\section*{Office hours: reading a conductivity tensor from heater lines on rutile (100)}

\textbf{Student.} A heater line on an anisotropic crystal sends heat off at a slant. So the $3\omega$ slope must mix every component of the tensor, and I can't invert it.

\textbf{Lecturer.} Set the premises, then count. Let $y$ run along the line, $x$ across it in the surface, and $z$ into the crystal. The crystal is a homogeneous half-space with a symmetric, positive definite tensor $k$ and heat capacity $C$ per volume. The line is long enough that nothing depends on $y$. Then
\begin{equation}
C\,\partial_t T=k_{xx}\partial_x^2T+2k_{xz}\partial_x\partial_zT+k_{zz}\partial_z^2T .
\label{heat}
\end{equation}
Components with an index $y$ have dropped out. Define
\begin{equation}
D=k_{xx}k_{zz}-k_{xz}^2,\qquad \xi=x-\frac{k_{xz}}{k_{zz}}z,\qquad \zeta=\frac{\sqrt D}{k_{zz}}z .
\label{map}
\end{equation}
Put $\partial_x=\partial_\xi$ and $\partial_z=-(k_{xz}/k_{zz})\partial_\xi+(\sqrt D/k_{zz})\partial_\zeta$ into \eqref{heat}. The mixed terms cancel, and both second derivatives get the factor $D/k_{zz}$:
\begin{equation}
\partial_tT=\alpha(\partial_\xi^2+\partial_\zeta^2)T,\qquad \alpha=\frac{D}{k_{zz}C}.
\label{alpha}
\end{equation}

\textbf{Student.} You've repaired the bulk. The surface flux still contains $k_{xz}$.

\textbf{Lecturer.} Insert the same derivatives:
\begin{equation}
-(k_{xz}\partial_x+k_{zz}\partial_z)T=-\sqrt D\,\partial_\zeta T .
\end{equation}
At $z=0$ we also have $\xi=x$, so the heater keeps its width. The surface temperature is that of an isotropic half-space with conductivity $\kappa=\sqrt D$ and diffusivity $\alpha$.

\textbf{Student.} And what does the voltmeter deliver?

\textbf{Lecturer.} A current $I_0\cos\omega t$, with $\omega=2\pi f$, heats at $2\omega$ with amplitude $p=I_0^2R/(2l)$ per length, for a line of resistance $R$ and length $l$. Write the temperature oscillation as $\mathrm{Re}[\Theta e^{2i\omega t}]$. To first order in the temperature coefficient $\beta$ of the resistance, the complex voltage amplitude at $3\omega$ is $I_0R\beta\Theta/2$. It gives $\Theta/p$, whose real part I call $\theta$.

Take a heater of half-width $b$ with uniform flux, no heat capacity and no contact resistance, on a surface that is otherwise adiabatic. A line source gives $pK_0(Q|x|)/(\pi\kappa)$ at the surface, with $Q=\sqrt{2i\omega/\alpha}$. Averaging over source and receiver points of the strip, a distance $bs$ apart, gives
\begin{equation}
\frac{\Theta}{p}=\frac1{\pi\kappa}\int_0^2\Bigl(1-\frac s2\Bigr)K_0(Qbs)\,ds .
\label{full}
\end{equation}
For $|Qb|\ll1$, $K_0(v)\to-\ln(v/2)-\gamma$, with Euler's constant $\gamma$. Hence
\begin{equation}
\theta=\frac1{\pi\kappa}\Bigl[-\frac12\ln\frac{2\omega b^2}{\alpha}+\frac32-\gamma\Bigr],\qquad
\frac{d\theta}{d\ln\omega}=-\frac1{2\pi\sqrt D}.
\label{log}
\end{equation}

\subsection*{The problem}

\textbf{Student.} Give me numbers, then, and don't tell me the conductivities.

\textbf{Lecturer.} Three lines lie on a (100) face of rutile TiO$_2$, at angles $\psi=0,\ \pi/4,\ \pi/2$ from a wafer edge. The edge was meant to be [001], but the $c$ axis lies at an unknown angle $\delta$ from it, counted in the same sense as $\psi$, with $|\delta|<\pi/4$. The half-width is $b=5$ $\mu$m. The readings below were made for this exercise and rounded. Their errors are independent, with standard uncertainty $u=0.0002$ K\,m/W, rounding included.

\begin{center}
\begin{tabular}{cccc}
line $i$ & $\psi_i$ & $\theta_i$ at $f_1=2$ Hz & $\theta_i'$ at $f_2=50$ Hz\\
 & & (K\,m/W) & (K\,m/W)\\ \hline
1 & $0$ & 0.2234 & 0.1525\\
2 & $\pi/4$ & 0.2097 & 0.1442\\
3 & $\pi/2$ & 0.1933 & 0.1340
\end{tabular}
\end{center}

Find the conductivities $k_a$ and $k_c$, the angle $\delta$, and $C$, each with its uncertainty.

\subsection*{Inverting the slopes}

\textbf{Student.} The slopes are easy. With $\Lambda=\ln(f_2/f_1)$ and $\Delta_i=\theta_i-\theta_i'$,
\begin{equation}
\kappa_i=\frac{\Lambda}{2\pi\Delta_i},\qquad D_i=\kappa_i^2 .
\label{slope}
\end{equation}
I get $\kappa_1=7.23$, $\kappa_2=7.82$ and $\kappa_3=8.64$ W/(m\,K). But none of these need be a principal conductivity.

\textbf{Lecturer.} Use the crystal. Tetragonal symmetry makes $k$ diagonal in the crystal axes, with entries $k_a,k_a,k_c$. The normal of (100) is an $a$ axis, so $k_{zz}=k_a$ and $k_{xz}=0$. For a line at angle $\varphi=\psi-\delta$ from $c$, the direction across it has $k_{xx}=k_a\cos^2\varphi+k_c\sin^2\varphi$. Therefore
\begin{equation}
D=k_a^2\cos^2\varphi+k_ak_c\sin^2\varphi=S-G\cos2(\psi-\delta),
\label{angle}
\end{equation}
where $S=(k_ak_c+k_a^2)/2$ and $G=(k_ak_c-k_a^2)/2$. The three angles give
\begin{equation}
S=\frac{D_1+D_3}2,\quad X\equiv G\cos2\delta=\frac{D_3-D_1}2,\quad Y\equiv G\sin2\delta=S-D_2 .
\label{XY}
\end{equation}

\textbf{Student.} Changing the sign of $G$ and turning $\delta$ by $\pi/2$ leaves $X$ and $Y$ alone. You can't tell $c$ from $b$.

\textbf{Lecturer.} From these slopes alone, no. That's why I bounded $\delta$. With $|\delta|<\pi/4$, $\cos2\delta$ is positive, and the data have $D_3>D_1$. So $G=+\sqrt{X^2+Y^2}$, and
\begin{equation}
\lambda_\mp=S\mp G,\qquad k_a=\sqrt{\lambda_-},\qquad k_c=\frac{\lambda_+}{\sqrt{\lambda_-}},\qquad \delta=\frac12\arctan\frac YX .
\label{inverse}
\end{equation}

\textbf{Student.} Then $k_a=7.21$ W/(m\,K), $k_c=10.38$ W/(m\,K) and $\delta=5.7^\circ$.

The line angle $\psi$ varies along the horizontal axis, and the curve is $D$ from \eqref{angle}, with $S$, $G$ and $\delta$ held at the values inferred from the three slopes. It passes through all three $D_i$, since three readings fix three parameters. Its minimum $k_a^2$ lies at $\psi=\delta$, where the line runs along $c$, and its maximum $k_ak_c$ a quarter turn further on.

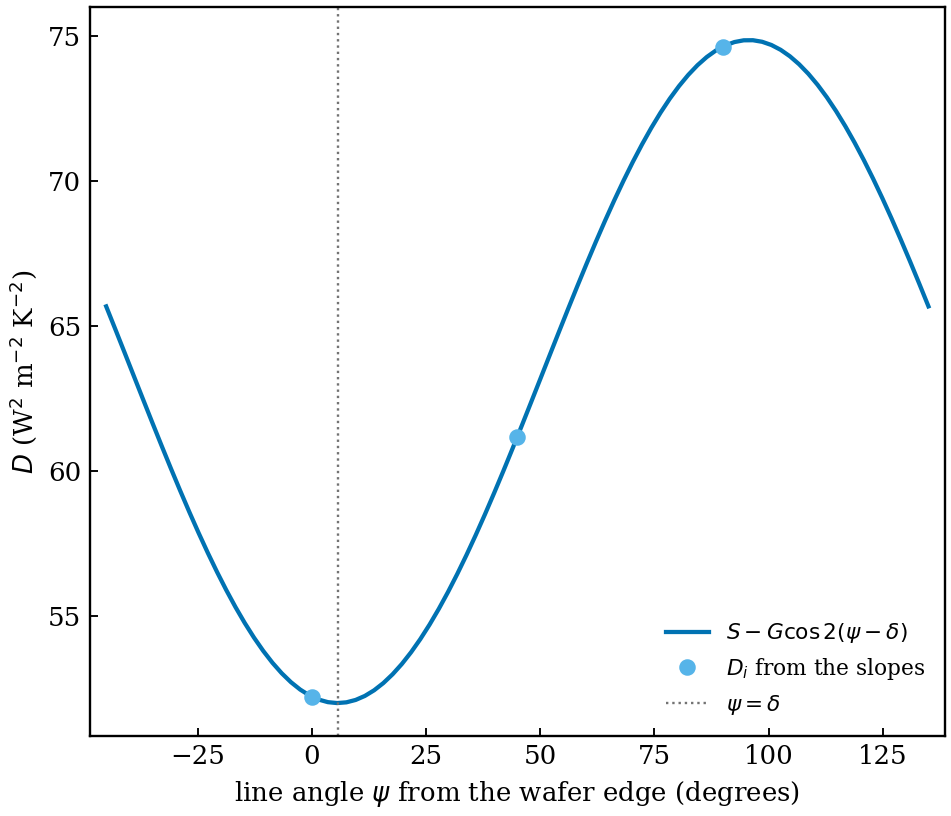

\subsection*{Inverting the offset}

\textbf{Student.} For $C$ I'd say diffusivity is conductivity over heat capacity, so $\alpha=\kappa/C$.

\textbf{Lecturer.} Equation \eqref{alpha} says $\alpha=\kappa^2/(k_{zz}C)$. Let the data decide. Solving \eqref{log} for $\alpha$ at $f_1$,
\begin{equation}
\alpha_i=4\pi f_1b^2\exp\Bigl(\frac{\Lambda\theta_i}{\Delta_i}-3+2\gamma\Bigr),\qquad C_i=\frac{D_i}{k_a\alpha_i}.
\label{C}
\end{equation}
The three lines give $C_i=2.87$, $2.86$ and $2.89$ J/(cm$^3$\,K). Your rule gives $2.87$ on line 1 and $2.42$ on line 3, for one and the same crystal.

\textbf{Student.} Readings scatter. Maybe that gap is noise.

\textbf{Lecturer.} Both rules have the form $C_i\propto\kappa_i^n/\alpha_i$, with $n=2$ for mine and $n=1$ for yours. The common factor $k_a$ cancels from a ratio of two lines. Differentiating,
\begin{equation}
d\ln\frac{\kappa_i^n}{\alpha_i}=\frac{(\Lambda\theta_i'-n\Delta_i)\,d\theta_i-(\Lambda\theta_i-n\Delta_i)\,d\theta_i'}{\Delta_i^2}.
\label{ratio}
\end{equation}
Squares add over the four readings of lines 1 and 3. For $n=2$ the logarithm of the ratio, line 1 to line 3, is $-0.007$ with uncertainty $0.043$. For $n=1$ it is $0.171$ with uncertainty $0.049$, more than three standard uncertainties from zero.

\textbf{Student.} Fine, $k_{zz}$ stays. But you used the logarithm, and $|Qb|$ isn't zero.

\textbf{Lecturer.} Put the inferred $\kappa_1$ and $\alpha_1$ into the integral \eqref{full} at $f_2$. The result differs from the logarithmic value by $0.18\,u$, less than one standard uncertainty of the reading.

\subsection*{Carrying the errors through}

\textbf{Student.} Now the error bars. Do I just add percentages?

\textbf{Lecturer.} No, the same three slopes enter every answer. Start from \eqref{slope}: $dD_i=-2D_i\,d\Delta_i/\Delta_i$. Two independent readings make each $\Delta_i$, so
\begin{equation}
u(D_i)=\frac{2\sqrt2\,D_i\,u}{\Delta_i}.
\end{equation}
Set $\mathsf c=X/G$ and $\mathsf s=Y/G$. Then $dG=\mathsf c\,dX+\mathsf s\,dY$ and $2\,d\delta=(\mathsf c\,dY-\mathsf s\,dX)/G$. With \eqref{XY},
\begin{align}
d\lambda_-&=\tfrac12(1+\mathsf c-\mathsf s)\,dD_1+\mathsf s\,dD_2+\tfrac12(1-\mathsf c-\mathsf s)\,dD_3,\nonumber\\
d\lambda_+&=\tfrac12(1-\mathsf c+\mathsf s)\,dD_1-\mathsf s\,dD_2+\tfrac12(1+\mathsf c+\mathsf s)\,dD_3,\label{errors}\\
d\delta&=\frac{(\mathsf c+\mathsf s)\,dD_1-2\mathsf c\,dD_2+(\mathsf c-\mathsf s)\,dD_3}{4G}.\nonumber
\end{align}
From \eqref{inverse},
\begin{equation}
d\ln k_a=\frac{d\lambda_-}{2\lambda_-},\qquad d\ln k_c=\frac{d\lambda_+}{\lambda_+}-\frac{d\lambda_-}{2\lambda_-}.
\end{equation}
Collect the coefficient of each $dD_i$ first. Then square, multiply by $u(D_i)^2$, and add.

\textbf{Student.} The angle has $G$ in the denominator. For an isotropic crystal it would blow up.

\textbf{Lecturer.} As it must: at $G=0$ equation \eqref{angle} no longer contains $\delta$. For the heat capacity I quote line 1. Equation \eqref{C} gives
\begin{equation}
d\ln C_1=\frac{dD_1}{D_1}-\frac{d\lambda_-}{2\lambda_-}+\frac{\Lambda(\theta_1'\,d\theta_1-\theta_1\,d\theta_1')}{\Delta_1^2}-2\,\frac{db}{b}.
\label{Cerr}
\end{equation}
The first three terms share the readings of line 1, so collect the coefficients of $d\theta_1$ and $d\theta_1'$ before squaring. I take $b$ as exact here. An error in it would enter $C$ twice over and leave $k_a$, $k_c$ and $\delta$ untouched.

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard uncertainty\\ \hline
$k_a$ (W/(m\,K)) & 7.21 & 0.03\\
$k_c$ (W/(m\,K)) & 10.38 & 0.12\\
$\delta$ (degrees) & 5.7 & 1.6\\
$C$ (J/(cm$^3$\,K)) & 2.87 & 0.09
\end{tabular}
\end{center}

\textbf{Student.} The relative error of $C$ is $8.1$ times that of $k_a$, from the same voltmeter.

\textbf{Lecturer.} Because $C$ sits inside a logarithm. Its inversion puts $\Lambda\theta_1/\Delta_1=10.1$ into an exponent, and a relative error there is multiplied by that number.

\subsection*{Other faces and the full tensor}

\textbf{Student.} You picked a face with $k_{xz}=0$. Cut the crystal obliquely and your slope changes.

\textbf{Lecturer.} Keep the line direction and it doesn't. $D$ is the cofactor of $k_{yy}$, so for a line along the unit vector $\mathbf t$
\begin{equation}
D=\mathbf t\cdot M\,\mathbf t,\qquad M=(\det k)\,k^{-1}.
\label{cof}
\end{equation}
The normal is absent. Take a line along [010] on (101). With the compiled lattice constants $a=4.59308$ and $c=2.95889$ \AA{} (Burdett 1987), the normal makes the angle $\arctan(c/a)=32.8^\circ$ with the $c$ axis. The inferred values give $|k_{xz}|=1.44$ W/(m\,K) and $k_{zz}=9.45$ W/(m\,K), yet $D=k_ak_c$, as for [010] on (100).

\textbf{Student.} So the two faces are indistinguishable?

\textbf{Lecturer.} By slope, yes. By offset, no: $\alpha$ contains $k_{zz}$. At equal frequency and width, $\theta$ on (101) is lower by
\begin{equation}
\frac{1}{2\pi\sqrt{k_ak_c}}\ln\frac{k_{zz}}{k_a},
\end{equation}
which is $25\,u$.

\textbf{Student.} And a crystal with no symmetry to lean on?

\textbf{Lecturer.} Three line directions on one face fix the three components of $M$ in that plane. Three mutually perpendicular faces together supply all six. Since $\det M=(\det k)^2$,
\begin{equation}
k=\sqrt{\det M}\;M^{-1}.
\end{equation}
For rutile, symmetry replaces the other two faces, and the single (100) face gives both conductivities.